Dear colleague,

The recoil cumulant of the Fr\"ohlich polaron rests on the assumption that the electron recoils from each phonon as if it had emitted no other. I will isolate this assumption as one term of the Hamiltonian and restore that term through second order in the coupling constant $\alpha$. I will then evaluate, for CdTe with $\alpha=0.3$, what it does to three features of the band-bottom spectrum: the position of the quasiparticle line, its weight, and the height of the edge at which the two-phonon satellite begins.

The model is one electron in an otherwise empty, isotropic, parabolic band of mass $m$. It is coupled linearly to dispersionless longitudinal optical phonons of frequency $\omega_0$, at $T=0$, in a continuum of volume $V\to\infty$ with no cutoff on wave vectors. Energies are counted from the uncoupled band bottom in units of $\hbar\omega_0$, times are in units of $1/\omega_0$, and lengths in units of $\sqrt{\hbar/2m\omega_0}$. With electron position $\mathbf r$, momentum $\mathbf p$ and phonon operators $b_{\mathbf q}$,
\begin{equation}
H=p^2+\sum_{\mathbf q}b^\dagger_{\mathbf q}b_{\mathbf q}+\sum_{\mathbf q}g_q\left(b_{\mathbf q}e^{i\mathbf q\cdot\mathbf r}+b^\dagger_{\mathbf q}e^{-i\mathbf q\cdot\mathbf r}\right),\qquad g_q^2=\frac{4\pi\alpha}{Vq^2}.
\end{equation}
I abbreviate sums over phonons as
\begin{equation}
\sum_{\mathbf q}g_q^2f(\mathbf q)=\alpha\langle f\rangle,\qquad \langle f\rangle=\frac{1}{2\pi^2}\int\frac{d^3q}{q^2}\,f(\mathbf q),
\end{equation}
so that $\langle f\rangle=(2/\pi)\int_0^\infty f\,dq$ for an isotropic $f$. Double brackets denote the same operation on two wave vectors $\mathbf q$ and $\mathbf q'$.

To see where the assumption enters, use the conservation of the total momentum $\mathbf k$. The Lee--Low--Pines transformation $\exp(-i\mathbf P\cdot\mathbf r)$, with the phonon momentum $\mathbf P=\sum_{\mathbf q}\mathbf q\,b^\dagger_{\mathbf q}b_{\mathbf q}$, removes $\mathbf r$ from the coupling and turns the kinetic energy into $(\mathbf k-\mathbf P)^2$. Putting this square in normal order gives
\begin{equation}\label{eq:Hk}
H_{\mathbf k}=k^2+\sum_{\mathbf q}\left[\nu_{\mathbf q}b^\dagger_{\mathbf q}b_{\mathbf q}+g_q\left(b_{\mathbf q}+b^\dagger_{\mathbf q}\right)\right]+W,
\end{equation}
where
\begin{equation}
\nu_{\mathbf q}=1+q^2-2\mathbf k\cdot\mathbf q,\qquad
W=\sum_{\mathbf q,\mathbf q'}\mathbf q\cdot\mathbf q'\;b^\dagger_{\mathbf q}b^\dagger_{\mathbf q'}b_{\mathbf q'}b_{\mathbf q}.
\end{equation}
The energy $\nu_{\mathbf q}$ is the cost of one phonon together with its own recoil, and it is positive for $k<1$. The operator $W$ holds the cross terms between the recoils of different phonons. The assumption is $W=0$.

The electron Green's function is $G_{\mathbf k}(t)=-i\theta(t)\langle0|e^{-iH_{\mathbf k}t}|0\rangle$, with $|0\rangle$ the phonon vacuum, and the spectral function $A(\omega)=-\mathrm{Im}\,G(\omega+i0)/\pi$ has unit area. Without $W$, Eq.~\eqref{eq:Hk} describes independent displaced oscillators. Each contributes a factor $\exp[(g_q^2/\nu_{\mathbf q}^2)(e^{-i\nu_{\mathbf q}t}+i\nu_{\mathbf q}t-1)]$ to the vacuum amplitude, and their product is the cumulant form
\begin{equation}\label{eq:cum}
G_{\mathbf k}(t)=-i\theta(t)\,e^{-ik^2t+C(t)},\qquad
C(t)=\int d\omega\,\beta(\omega)\,\frac{e^{-i\omega t}+i\omega t-1}{\omega^2},
\end{equation}
with $\beta(\omega)=\alpha\langle\delta(\omega-\nu_{\mathbf q})\rangle$. At $k=0$, where I write $\nu=1+q^2$,
\begin{equation}
\beta(\omega)=\frac{\alpha}{\pi\sqrt{\omega-1}}\quad(\omega>1),
\end{equation}
and $\beta$ vanishes below this threshold. In ordinary units it reads $\alpha\omega_0^{3/2}/(\pi\sqrt{\omega-\omega_0})$.

The quasiparticle properties follow from three integrals,
\begin{equation}\label{eq:mom}
\langle\nu^{-1}\rangle=1,\qquad\langle\nu^{-2}\rangle=\frac12,\qquad\langle\nu^{-3}\rangle=\frac38 .
\end{equation}
The term of $C(t)$ linear in $t$ shifts the line by $-\alpha\langle\nu^{-1}\rangle$, and the constant term gives it the weight $\exp(-\alpha\langle\nu^{-2}\rangle)$. At small $k$ the energy $k^2-\alpha\langle\nu_{\mathbf q}^{-1}\rangle$ acquires the term $-\frac43\alpha k^2\langle q^2\nu^{-3}\rangle=-\alpha k^2/6$. With the subscript $c$ for the cumulant,
\begin{equation}\label{eq:base}
E_c=-\alpha,\qquad Z_c=e^{-\alpha/2},\qquad\frac{m^*_c}{m}=\frac{1}{1-\alpha/6}.
\end{equation}

From here on I set $k=0$. Expanding Eq.~\eqref{eq:cum} in powers of the oscillating part of $C(t)$ gives the satellites. The $n$th is $Z_c/n!$ times the $n$-fold convolution of $\beta(\omega)/\omega^2$ with itself, shifted by $E_c$, so it is a continuum starting at $E_c+n$. The first begins with an inverse square root. The second begins with a step, whose height is
\begin{equation}\label{eq:Jc}
J_c=\frac{Z_c}{2}\,\frac{\alpha^2}{\pi^2}\lim_{y\to0^+}\int_0^y\frac{dx}{\sqrt{x(y-x)}}=\frac{Z_c\,\alpha^2}{2\pi}=\frac{\alpha^2}{2\pi}+O(\alpha^3).
\end{equation}

Now restore $W$. It carries no factor of $\alpha$, so I keep it to all orders and expand in $\alpha$ instead. It gives zero on states with fewer than two phonons. On a state with two it adds $2\mathbf q\cdot\mathbf q'$, so that the energy of this state becomes
\begin{equation}
D=\nu+\nu'+2\mathbf q\cdot\mathbf q'=2+|\mathbf q+\mathbf q'|^2,
\end{equation}
where $\nu'=1+q'^2$. Write $G(z)=1/[z-\Sigma(z)]$. The self-energy $\Sigma$ sums the sequences of emissions and absorptions that leave the vacuum and return to it without visiting it in between. Through second order in $\alpha$ these pass through one phonon or through two:
\begin{equation}\label{eq:Sigma}
\Sigma(z)=-\frac{\alpha}{\sqrt{1-z}}-\alpha^2S(z)+O(\alpha^3),
\end{equation}
\begin{equation}\label{eq:Sdef}
S(z)=\frac12\left\langle\!\!\left\langle\left(\frac{1}{\nu-z}+\frac{1}{\nu'-z}\right)^{2}\frac{1}{D-z}\right\rangle\!\!\right\rangle .
\end{equation}
The first term of $\Sigma$ is $-\alpha\langle(\nu-z)^{-1}\rangle$; its imaginary part at $z=\omega+i0$ is $-\pi\beta(\omega)$, and it does not involve $W$. In $S$, the parenthesis adds the two orders in which a pair can be emitted, its square includes the two orders of absorption, and the factor $1/2$ counts each pair once. Through this order, $W$ enters through the single denominator $D-z$.

The line lies at the solution of $E=\Sigma(E)$ and has the weight $Z=1/[1-\Sigma'(E)]$. Inserting $E=-\alpha+O(\alpha^2)$ on the right-hand sides gives $1/Z=1+\alpha/2+\alpha^2[S'(0)-3/4]$ through second order, and
\begin{equation}\label{eq:EZ}
E=-\alpha-\alpha^2\left[S(0)-\frac12\right],\qquad
\ln Z=-\frac{\alpha}{2}-\alpha^2\left[S'(0)-\frac78\right],
\end{equation}
up to terms of order $\alpha^3$. The derivative of Eq.~\eqref{eq:Sdef} is
\begin{equation}
S'(0)=\left\langle\!\!\left\langle\left(\frac1\nu+\frac1{\nu'}\right)\left(\frac1{\nu^2}+\frac1{\nu'^2}\right)\frac1D+\frac12\left(\frac1\nu+\frac1{\nu'}\right)^2\frac1{D^2}\right\rangle\!\!\right\rangle .
\end{equation}
If $D$ is replaced by $\nu+\nu'$, the double integrals factorize, and Eq.~\eqref{eq:mom} gives
\begin{equation}
S(0)\to\langle\nu^{-1}\rangle\langle\nu^{-2}\rangle=\frac12,\qquad
S'(0)\to2\langle\nu^{-1}\rangle\langle\nu^{-3}\rangle+\frac12\langle\nu^{-2}\rangle^2=\frac78 .
\end{equation}
Both brackets in Eq.~\eqref{eq:EZ} then vanish, and we recover $E_c$ and $Z_c$. The whole of each $\alpha^2$ term is therefore due to $W$.

You can read off the signs before doing any integral. Reversing $\mathbf q'$ reverses the cross term in $D$ and leaves the other factors unchanged. Since $1/D$ and $1/D^2$ are convex for $D>0$, their means over the two directions exceed their values at $D=\nu+\nu'$ whenever the cross term is nonzero. Hence $S(0)>1/2$ and $S'(0)>7/8$: the cross term lowers the line and takes weight from it, although its own angular average is zero.

For the magnitudes, take real $z<1$ and put $a=\sqrt{1-z}$ and $\kappa=\sqrt{2-z}$. The two wave vectors separate when the last denominator is written as the Fourier transform of a Yukawa function,
\begin{equation}
\frac{1}{D-z}=\int d^3r\,\frac{e^{-\kappa r}}{4\pi r}\,e^{i(\mathbf q+\mathbf q')\cdot\mathbf r}.
\end{equation}
The brackets that remain are
\begin{equation}
\langle e^{i\mathbf q\cdot\mathbf r}\rangle=\frac1r,\qquad
\left\langle\frac{e^{i\mathbf q\cdot\mathbf r}}{q^2+a^2}\right\rangle=\frac{1-e^{-ar}}{a^2r},\qquad
\left\langle\frac{e^{i\mathbf q\cdot\mathbf r}}{(q^2+a^2)^2}\right\rangle=\frac{1-e^{-ar}}{a^4r}-\frac{e^{-ar}}{2a^3}.
\end{equation}
The first is the Coulomb transform, the second follows by partial fractions, and the third is minus the derivative of the second with respect to $a^2$. When the square in Eq.~\eqref{eq:Sdef} is multiplied out, its two diagonal terms together give the product of the first and third brackets, and its mixed term gives the square of the second. Thus
\begin{equation}
S(z)=\int_0^\infty dr\,e^{-\kappa r}\left[\frac{2-3e^{-ar}+e^{-2ar}}{a^4r}-\frac{e^{-ar}}{2a^3}\right].
\end{equation}
Frullani's integral, $\int_0^\infty(e^{-ur}-e^{-vr})\,dr/r=\ln(v/u)$ for positive $u$ and $v$, now yields
\begin{equation}\label{eq:S}
S(z)=\frac{3\ln(\kappa+a)-2\ln\kappa-\ln(\kappa+2a)}{a^4}-\frac{1}{2a^3(\kappa+a)}.
\end{equation}

At $z=0$ we have $a=1$ and $\kappa=\sqrt2$, with $da/dz=-1/2$ and $d\kappa/dz=-\sqrt2/4$. The sum of logarithms there has the value
\begin{equation}
L=2\ln(1+\sqrt2)-\frac32\ln2
\end{equation}
and the derivative $5/4-\sqrt2$. The factor $a^{-4}$ has the derivative $2$. The last fraction in Eq.~\eqref{eq:S} has the value $(\sqrt2-1)/2$ and the derivative $5\sqrt2/8-1/2$. Collecting these in Eq.~\eqref{eq:EZ} gives the first corrections to the line,
\begin{equation}\label{eq:E}
E=-\alpha-c_E\,\alpha^2+O(\alpha^3),\qquad c_E=L-\frac{\sqrt2}{2}=0.01592,
\end{equation}
\begin{equation}\label{eq:Z}
\ln Z=-\frac\alpha2-c_Z\,\alpha^2+O(\alpha^3),\qquad c_Z=2L+\frac78-\frac{13\sqrt2}{8}=0.02296.
\end{equation}

The same function gives the two-phonon edge. In an expansion in powers of $\alpha$ the edge sits at $\omega=2$, because a shift of order $\alpha$ in a feature of order $\alpha^2$ belongs to the third order. Continue Eq.~\eqref{eq:S} to $z=\omega+i0$. At $\omega=2$ we have $a=-i$ and $\kappa=0$, so every term is continuous there except the one with $\ln\kappa$. That term contributes $\alpha^2\ln(2-z)/(1-z)^2$ to $\Sigma$, and its imaginary part drops by $\pi\alpha^2$ as $\omega$ rises through $2$. In
\begin{equation}
G(z)=\frac1z+\frac{\Sigma(z)}{z^2}+\frac{\Sigma(z)^2}{z^3}+O(\alpha^3)
\end{equation}
the third term is continuous at this point through order $\alpha^2$, and the second carries the factor $1/z^2=1/4$. The spectral function therefore steps up by
\begin{equation}\label{eq:J}
J=\frac{\alpha^2}{4}+O(\alpha^3),
\end{equation}
which at leading order is $\pi/2$ times the cumulant value in Eq.~\eqref{eq:Jc}.

This factor is the ratio of two weighted densities of two-phonon states at an energy $y>0$ above the threshold. With independent recoils the states lie on a quarter circle in the $(q,q')$ plane, and $\langle\!\langle\delta(y-q^2-q'^2)\rangle\!\rangle=1/\pi$. With the cross term, the angular average of $\delta(y-|\mathbf q+\mathbf q'|^2)$ is $1/(4qq')$ in the strip $|q-q'|<\sqrt y<q+q'$ and zero outside it. Integrating over $q'$ and putting $q=x\sqrt y$ gives
\begin{equation}
\langle\!\langle\delta(y-|\mathbf q+\mathbf q'|^2)\rangle\!\rangle=\frac{1}{\pi^2}\int_0^\infty\frac{dx}{x}\ln\frac{1+x}{|1-x|}=\frac12 .
\end{equation}
The strip includes pairs of large and nearly opposite wave vectors. Their recoils cancel, whereas the cumulant charges each phonon its full recoil energy.

The step at $\omega=2$ grows from $1/(2\pi)$ to $1/4$ when $W$ is restored, as you see in the plot of the coefficient of $\alpha^2$ in $A(\omega)$ at $k=0$. Below the edge this coefficient is a negative correction to the one-phonon satellite, whose leading term is of order $\alpha$ and is not drawn. Above the edge both curves vanish, so the larger step comes from a deeper reduction of the spectrum just below it.

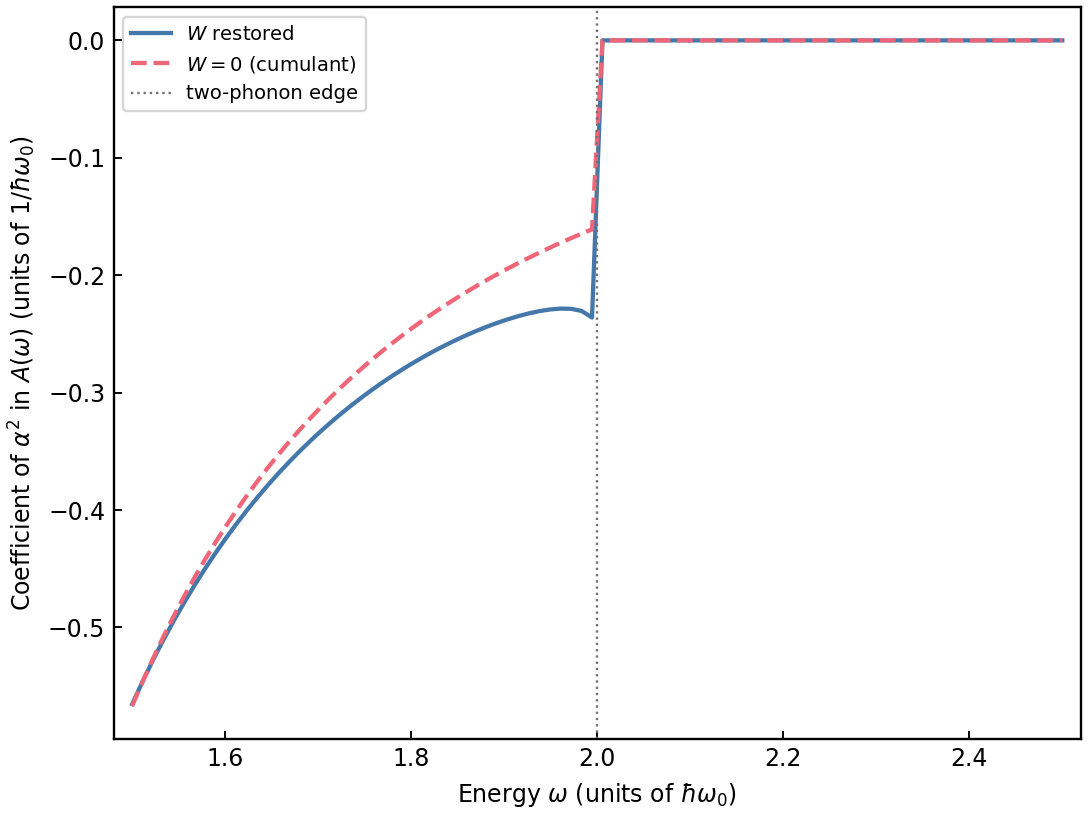

For CdTe I take the given $\alpha=0.3$ and the compiled longitudinal optical wavenumber of 168 cm$^{-1}$ (300 K; Rakita 2019), which I use as the phonon frequency of the zero-temperature model. Then $\hbar\omega_0=20.8$ meV. The cumulant gives $m_c^*/m=1.053$ and places the first two satellite thresholds 20.8 and 41.7 meV above the line. The table compares Eqs.~\eqref{eq:base} and \eqref{eq:Jc} with Eqs.~\eqref{eq:E}, \eqref{eq:Z} and \eqref{eq:J}. Its entries belong to the model with these two inputs, with terms of order $\alpha^3$ dropped from $E$, $\ln Z$ and both step heights.

\begin{center}
\begin{tabular}{lccc}
\hline
Quantity & $W=0$ & $W$ restored & Change of magnitude (\%)\\
\hline
Line position $E$ (meV) & $-6.249$ & $-6.279$ & $0.48$\\
Line weight $Z$ & $0.8607$ & $0.8589$ & $-0.21$\\
Satellite weight $1-Z$ & $0.1393$ & $0.1411$ & $1.3$\\
Two-phonon step (eV$^{-1}$) & $0.688$ & $1.08$ & $57$\\
\hline
\end{tabular}
\end{center}

The line moves down by 0.030 meV, and a fraction 0.0018 of the total spectral weight passes from it to the satellites. Its position and its weight both change by less than one percent. The step changes by more than half, since it is itself of order $\alpha^2$, the order at which $W$ first acts; this relative change stays finite as $\alpha\to0$.

Suppose, finally, that you extract the coupling from the spectrum of this model with the cumulant formulas. From the line shift you obtain $\alpha+c_E\alpha^2$, which at $\alpha=0.3$ is too high by 0.48\%. From the line weight you obtain $-2\ln Z=\alpha+2c_Z\alpha^2$, too high by 1.4\%. From the leading-order height of the two-phonon step you obtain $\sqrt{\pi/2}\,\alpha$, too high by 25\%, and you remove this last error at leading order by using $J=\alpha^2/(4\hbar\omega_0)$ in place of $\alpha^2/(2\pi\hbar\omega_0)$.